# Minimum pump purge from deposition thresholds

## Data and task

A metal etcher sends AlCl₃ through its pump into an outlet line; inert purge gas is added at the pump. AlCl₃ is treated as a model vapour of one molecular species. All values are made for this exercise, so the inferred parameters are the model's.

The outlet pressure is $P$ = 100 kPa. The process gas flow is $Q_p$ = 0.15 mmol/s, of which $Q_v$ = 0.01 mmol/s is the vapour. At four coldest-wall temperatures, the total flow $Q_{\rm tot}$ (process gas plus purge) is lowered until solid appears, at $Q_{\rm tot}=Q^*$.

| $k$ | $T_k$ (K) | $Q_k^*$ (mmol/s) |
|---|---|---|
| 1 | 350 | 91 |
| 2 | 355 | 49 |
| 3 | 360 | 31 |
| 4 | 365 | 17 |

Errors are independent, with standard deviations $\sigma_Q$ = 3 % for each threshold (rounding included), $\sigma_T$ = 0.3 K for each temperature, and $\sigma_v$ = 10 % for the common value of $Q_v$. $P$ and $Q_p$ are taken as error-free.

**Find** the sublimation enthalpy $\Delta H$, the saturation pressure $p_0$ at $T_0$ = 373.15 K (100 °C), and the minimum purge at $T_0$, with errors.

## Forward model

Premises:

- Steady flow of a well-mixed ideal gas at uniform $P$; all flows are molar.
- A pure solid whose chemical potential does not depend on pressure.
- No nucleation barrier: solid appears at saturation.
- $\Delta H$ is positive and constant from the coldest data point up to $T_0$.

Before any solid forms, the vapour's partial pressure is $p_v=PQ_v/Q_{\rm tot}$. Deposition on a wall at $T$ changes the molar Gibbs energy by $\Delta G=-RT\ln[p_v/p_{\rm sat}(T)]$. No solid forms if $\Delta G\ge0$:

$$Q_{\rm tot}\ge Q^*=\frac{PQ_v}{p_{\rm sat}(T)}.\tag{1}$$

For a salt formed by NH₃ + HX → NH₄X(s) from flows $Q_1$ and $Q_2$, the same step gives $\Delta G=-RT\ln[p_1p_2/K(T)]$. Here $K$ is the equilibrium product of the two partial pressures, in pressure squared. With $p_1p_2=P^2Q_1Q_2/Q_{\rm tot}^2$,

$$Q_{\rm tot}\ge P\sqrt{\frac{Q_1Q_2}{K(T)}}.\tag{2}$$

The Clausius–Clapeyron equation, $d\ln p_{\rm sat}/dT=\Delta H/RT^2$, integrates to

$$p_{\rm sat}=p_0e^{-bx},\qquad x=\frac{T_0}{T}-1,\qquad b=\frac{\Delta H}{RT_0}.$$

Since $p_{\rm sat}$ rises with $T$, the coldest wall sets the limit.

## Inversion

With $Q_{\rm ref}$ = 1 mmol/s, equation (1) becomes a straight line:

$$y\equiv\ln\frac{Q^*}{Q_{\rm ref}}=a+bx,\qquad Q_0\equiv Q_{\rm ref}\,e^a=\frac{PQ_v}{p_0}.$$

$Q_0$ is the threshold at $T_0$. Unweighted least squares gives estimates linear in the $y_k$:

$$b=\sum_k u_ky_k,\qquad u_k=\frac{x_k-\bar x}{\sum_j(x_j-\bar x)^2},$$

$$a=\sum_k c_ky_k,\qquad c_k=\frac14-\bar x\,u_k,$$

where $\bar x$ is the mean of the $x_k$. The weights obey $\sum u_k=0$ and $\sum c_k=1$.

| $k$ | $x_k$ | $y_k$ | $u_k$ | $c_k$ | $y_k-a-bx_k$ |
|---|---|---|---|---|---|
| 1 | 0.0661 | 4.511 | 20.73 | -0.663 | 0.012 |
| 2 | 0.0511 | 3.892 | 6.65 | -0.043 | -0.042 |
| 3 | 0.0365 | 3.434 | -7.04 | 0.560 | 0.049 |
| 4 | 0.0223 | 2.833 | -20.35 | 1.146 | -0.018 |

Hence $a$ = 2.012 and $b$ = 37.6, from which $\Delta H=RT_0b$ and $p_0=PQ_v/Q_0$.

## Error propagation

Work to first order in the errors. A relative flow error $\varepsilon_k$ raises $y_k$ by $\varepsilon_k$. A temperature reading too high by $\delta T_k$ lowers $x_k$ by $T_0\,\delta T_k/T_k^2$, which leaves the point above the true line. The total vertical displacement is

$$e_k=\varepsilon_k+g_k\,\delta T_k,\qquad g_k=\frac{bT_0}{T_k^2},$$

and the estimates shift by

$$\delta a=\sum_k c_ke_k,\qquad \delta b=\sum_k u_ke_k.\tag{3}$$

**Random errors.** Independent variances add:

$$\sigma_k^2=\sigma_Q^2+g_k^2\sigma_T^2,\qquad \sigma_a^2=\sum_k c_k^2\sigma_k^2,\qquad \sigma_b^2=\sum_k u_k^2\sigma_k^2.$$

The $\sigma_k$ run from 0.046 for the coldest point to 0.044 for the warmest; each residual is smaller than $2\sigma_k$. The sums give $\sigma_a$ = 0.063 and $\sigma_b$ = 1.4.

**Source flow.** $Q_v$ does not enter the fit, so its error affects neither $\Delta H$ nor $Q_0$. It does enter $p_0$, whose relative standard deviation is $\sqrt{\sigma_a^2+\sigma_v^2}$. With one standard deviation:

- $\Delta H$ = 117 ± 4 kJ/mol
- $Q_0$ = 7.48 ± 0.47 mmol/s
- $p_0$ = 134 ± 16 Pa

**Common offsets.** By (3) and the sums of the weights, a common flow error $\varepsilon$ shifts $a$ by $\varepsilon$ and leaves $b$ unchanged. A common thermometer offset $\delta T$ gives

$$\delta a=\delta T\sum_k c_kg_k,\qquad \delta b=\delta T\sum_k u_kg_k.$$

Readings too high by 1 K raise $\Delta H$ by 0.65 kJ/mol, less than its random error, but raise $a$ by 0.10, more than $\sigma_a$. Readings that are too low make the inferred threshold too small.

**Stoichiometry.** For a salt of constant dissociation enthalpy $\Delta H_d$, van 't Hoff's equation gives $K\propto e^{-\Delta H_d/RT}$. Equation (2) then yields a line of slope $\Delta H_d/2RT_0$, and the same data fit equally well with $\Delta H_d$ = 233 kJ/mol. A flow test separates the two models: doubling $Q_v$ doubles the threshold, whereas doubling $Q_1$ at fixed $Q_2$ multiplies it by $\sqrt2$.

## Minimum purge

With the coldest wall at $T_0$, the model outlet stays free of solid if

$$Q_{\rm purge}\ge\frac{PQ_v}{p_0}-Q_p=Q_0-Q_p.$$

The best estimate is 7.3 mmol/s. Covering two standard deviations of the random error in $a$ takes $Q_0e^{2\sigma_a}-Q_p$ = 8.3 mmol/s.

A wall spot colder than $T_0$ by $\Delta T$ = 5 K multiplies the threshold by $\exp[b\,\Delta T/(T_0-\Delta T)]$ = 1.67. The minimum purge becomes 12.3 mmol/s, which exceeds the purge with the two-standard-deviation margin.

How much does a cold spot matter compared with the random error of the fit? The plot shows the four data points and the fitted threshold $Q^*=Q_0e^{bx}$ against the coldest-wall temperature, at $P$ = 100 kPa and $Q_v$ = 0.01 mmol/s, with curves two standard deviations of the random error above and below the fit; the minimum purge is $Q^*-Q_p$. At $T_0$ the upper curve gives a total flow of 8.5 mmol/s, but on a wall only 5 K colder the fit itself already lies at 12.5 mmol/s.

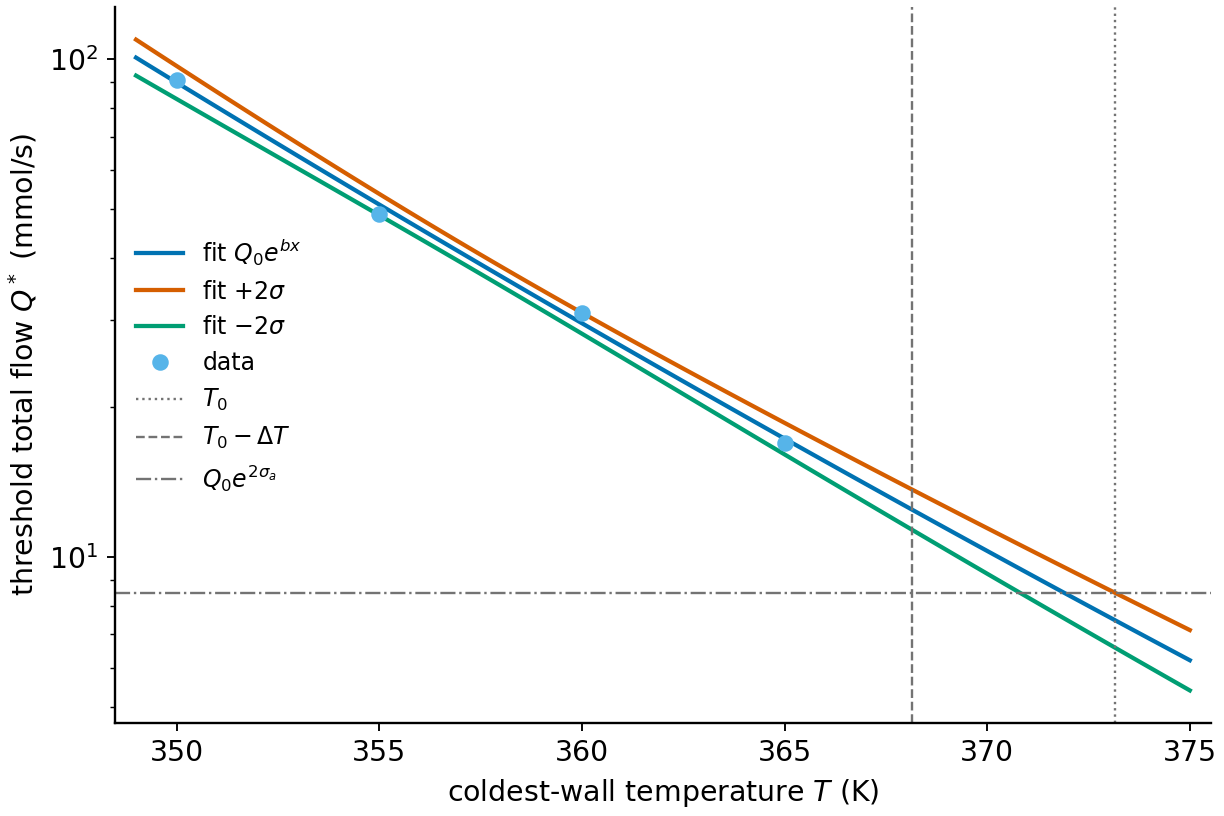

